## The common shape factor in the quadrature rule for slew

An edge on a word line is slowed twice: once by the driver that produces it and once by the line that carries it. The quadrature rule combines the two transition times as $S_\text{out}=\sqrt{S_\text{in}^2+S_\text{w}^2}$, where $S_\text{w}$ is the transition time at the far end when the input is an ideal step. The rule follows from the addition of variances under the assumption that every edge has the same ratio of transition time to standard deviation.

### Where the assumption enters

Let the net be linear and time-invariant, initially at rest, with unit gain at zero frequency. Voltages are divided by the full swing, so each edge $v(t)$ rises from 0 to 1 and its derivative $g=v'$ has unit area. Define the transform and the cumulants $\kappa_n$ by

$$G(s)=\int g(t)\,e^{-st}\,dt,\qquad \ln G(s)=\sum_{n\ge1}\kappa_n\frac{(-s)^n}{n!},$$

with $G$ assumed finite near $s=0$. The output derivative is the convolution of the input derivative with the impulse response of the net. Transforms therefore multiply, and cumulants of every order add. For the variance, $\kappa_2=\sigma^2$,

$$\sigma_\text{out}^2=\sigma_\text{in}^2+\sigma_\text{w}^2 .$$

This step uses no property of the edge shape. The transition time $S$ is the time between the crossings of the levels 1/10 and 9/10, for edges that rise monotonically. Writing $S=k\sigma$ for each edge gives

$$S_\text{out}^2=k_\text{out}^2\left(\frac{S_\text{in}^2}{k_\text{in}^2}+\frac{S_\text{w}^2}{k_\text{w}^2}\right).$$

The quadrature rule follows if $k_\text{out}=k_\text{in}=k_\text{w}$. Agreement of $k_\text{in}$ and $k_\text{w}$ alone is not enough, since a factor $k_\text{out}/k_\text{in}$ then remains in $S_\text{out}$.

A common shape of all three edges would make the three factors equal, but it is a severe demand. Let $w=\sigma_\text{in}^2/\sigma_\text{out}^2$ and $u=1-w$, with $0<w<1$. The standardised cumulants $\kappa_n/\sigma^n$ of the output are those of the two contributions weighted by $w^{n/2}$ and $u^{n/2}$. If all three edges share one value, that value must equal itself times $w^{n/2}+u^{n/2}$, which is less than 1 for $n>2$. All cumulants beyond the second then vanish, and $g$ is Gaussian. An edge that starts at a finite time is not Gaussian.

### The first correction

Let $\gamma_1=\kappa_3/\sigma^3$ be the skewness and $\gamma_2=\kappa_4/\sigma^4$ the excess kurtosis. Order the expansion by a parameter $\varepsilon$ with $\kappa_n/\sigma^n\sim\varepsilon^{n-2}$. A cascade of $N$ identical stages has this scaling with $\varepsilon=N^{-1/2}$.

In the variable $x=(t-\kappa_1)/\sigma$, the transform through order $\varepsilon^2$ is

$$e^{s^2/2}\left(1-\frac{\gamma_1}{6}s^3+\frac{\gamma_2}{24}s^4+\frac{\gamma_1^2}{72}s^6\right).$$

A factor $s$ corresponds to a derivative in $x$. With the normal density $\varphi$ and its integral $\Phi$, one integration gives the edge

$$v=\Phi-\frac{\gamma_1}{6}\varphi''+\frac{\gamma_2}{24}\varphi'''+\frac{\gamma_1^2}{72}\varphi^{(5)} .$$

Let $\Phi(z)=p$ and seek the crossing of level $p$ at $x=z+a+b$, with $a$ of order $\varepsilon$ and $b$ of order $\varepsilon^2$. Collecting equal orders gives

$$a=\frac{\gamma_1}{6}(z^2-1),\qquad b=\frac{\gamma_2}{24}(z^3-3z)-\frac{\gamma_1^2}{36}(2z^3-5z).$$

The levels 9/10 and 1/10 belong to $z=\pm z_9$, with $z_9=$ 1.2816. The shift $a$ is even in $z$ and cancels from the difference of crossing times. The shift $b$ is odd and survives:

$$k=2z_9\left(1-A\gamma_2+B\gamma_1^2\right),\qquad A=\frac{3-z_9^2}{24},\quad B=\frac{5-2z_9^2}{36}.$$

Now let $Q=\sqrt{S_\text{in}^2+S_\text{w}^2}$ be the quadrature estimate. Since $S_\text{out}/Q=k_\text{out}/\sqrt{wk_\text{in}^2+uk_\text{w}^2}$, the relative correction $\Delta$ in $S_\text{out}=Q(1+\Delta)$ is, to order $\varepsilon^2$, the relative shift of $k_\text{out}$ minus the variance-weighted mean of the other two shifts. Additivity of cumulants supplies

$$\gamma_{1,\text{out}}=w^{3/2}\gamma_{1,\text{in}}+u^{3/2}\gamma_{1,\text{w}},\qquad \gamma_{2,\text{out}}=w^2\gamma_{2,\text{in}}+u^2\gamma_{2,\text{w}} .$$

Substitution gives the first correction:

$$\boxed{\begin{aligned}\Delta=wu\Big\{&A(\gamma_{2,\text{in}}+\gamma_{2,\text{w}})\\&-B\big[(1+w)\gamma_{1,\text{in}}^2+(1+u)\gamma_{1,\text{w}}^2-2\sqrt{wu}\,\gamma_{1,\text{in}}\gamma_{1,\text{w}}\big]\Big\}\end{aligned}}$$

The factor $wu$ makes the correction vanish when either contribution supplies all the variance.

### Size on a word line

Take a model molybdenum word line of length $\ell=$ 200 µm, with an assumed resistance of 100 Ω/µm and an assumed capacitance of 0.2 fF/µm. The results belong to this model and are not measured properties of molybdenum. The line is uniform, without inductance or leakage. An ideal voltage source drives its near end, and its far end is open.

With resistance $r$ and capacitance $c$ per length, the voltage obeys $\partial^2v/\partial y^2=rc\,\partial v/\partial t$. The two end conditions give the transfer function

$$H(s)=\frac{1}{\cosh\sqrt{s\tau}},\qquad \tau=rc\,\ell^2 ,$$

with $\tau=$ 0.800 ns. From

$$\ln\cosh q=\frac{q^2}{2}-\frac{q^4}{12}+\frac{q^6}{45}-\frac{17q^8}{2520}+\dots$$

at $q^2=s\tau$, the cumulants of the line are $\kappa_2=\tau^2/6$, $\kappa_3=2\tau^3/15$ and $\kappa_4=17\tau^4/105$. Hence $\gamma_{1,\text{w}}=4\sqrt6/5$ and $\gamma_{2,\text{w}}=204/35$.

Let the source deliver the edge $v_\text{in}=1-e^{-t/\theta}$ with an assumed $\theta=$ 0.4 ns. Its transform $1/(1+s\theta)$ gives $\sigma_\text{in}=\theta$, $\gamma_{1,\text{in}}=2$ and $\gamma_{2,\text{in}}=6$, and its transition time is $S_\text{in}=\theta\ln 9$. The input share of the variance is $w=$ 0.600. The boxed formula then gives

$$\Delta=6.98\ \%.$$

The skewness and kurtosis are larger than 1 here, so the truncated expansion needs a direct check. Let $T=t/\tau$, $\lambda=\tau/\theta$ and $a_n=(n+\tfrac12)^2\pi^2$. For $\lambda$ different from every $a_n$, the residues of the output transform give

$$v_\text{out}=1-\frac{e^{-\lambda T}}{\cos\sqrt\lambda}-\sum_{n=0}^{\infty}\frac{4(-1)^n}{(2n+1)\pi}\,\frac{\lambda}{\lambda-a_n}\,e^{-a_nT}.$$

The step response of the line is the same expression without the $\cos\sqrt\lambda$ term and without the factor $\lambda/(\lambda-a_n)$. Both edges are monotonic, because $H$ is a product of factors $1/(1+s\tau/a_n)$, each with a positive impulse response. Solving for the level crossings gives the following values.

| Edge | $\sigma$ (ns) | $S$ (ns) | $k=S/\sigma$ |
|---|---:|---:|---:|
| Driver input | 0.4 | 0.879 | 2.197 |
| Line, step input | 0.327 | 0.721 | 2.207 |
| Far end, driver input | 0.516 | 1.22 | 2.369 |

The first two factors differ by less than one percent, yet the third is larger than both. Agreement between the input edge and the step response therefore does not secure the quadrature rule. Convolution moves the output towards the Gaussian value $2z_9=$ 2.563.

| Transition time at the far end | Value (ns) |
|---|---:|
| Quadrature rule, $Q$ | 1.137 |
| With the first correction, $Q(1+\Delta)$ | 1.216 |
| Direct solution | 1.223 |

The direct solution exceeds the quadrature estimate by 7.61 %, or 86.5 ps. The first correction has the right sign and removes more than four fifths of this error. In this model the variances still add; the error comes entirely from converting variances into transition times with one common factor.

The plot below shows the relative correction to the quadrature estimate, from the direct solution and from the boxed formula, as the driver time constant $\theta$ varies at fixed $\tau=$ 0.800 ns. Both curves are small at the two ends of the range, where one contribution supplies nearly all the variance, and both are largest where driver and line contribute comparable variances.

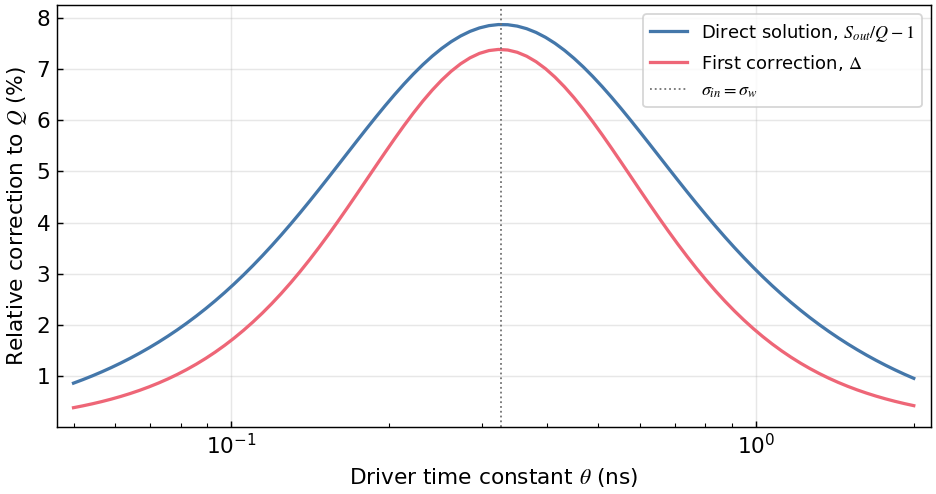

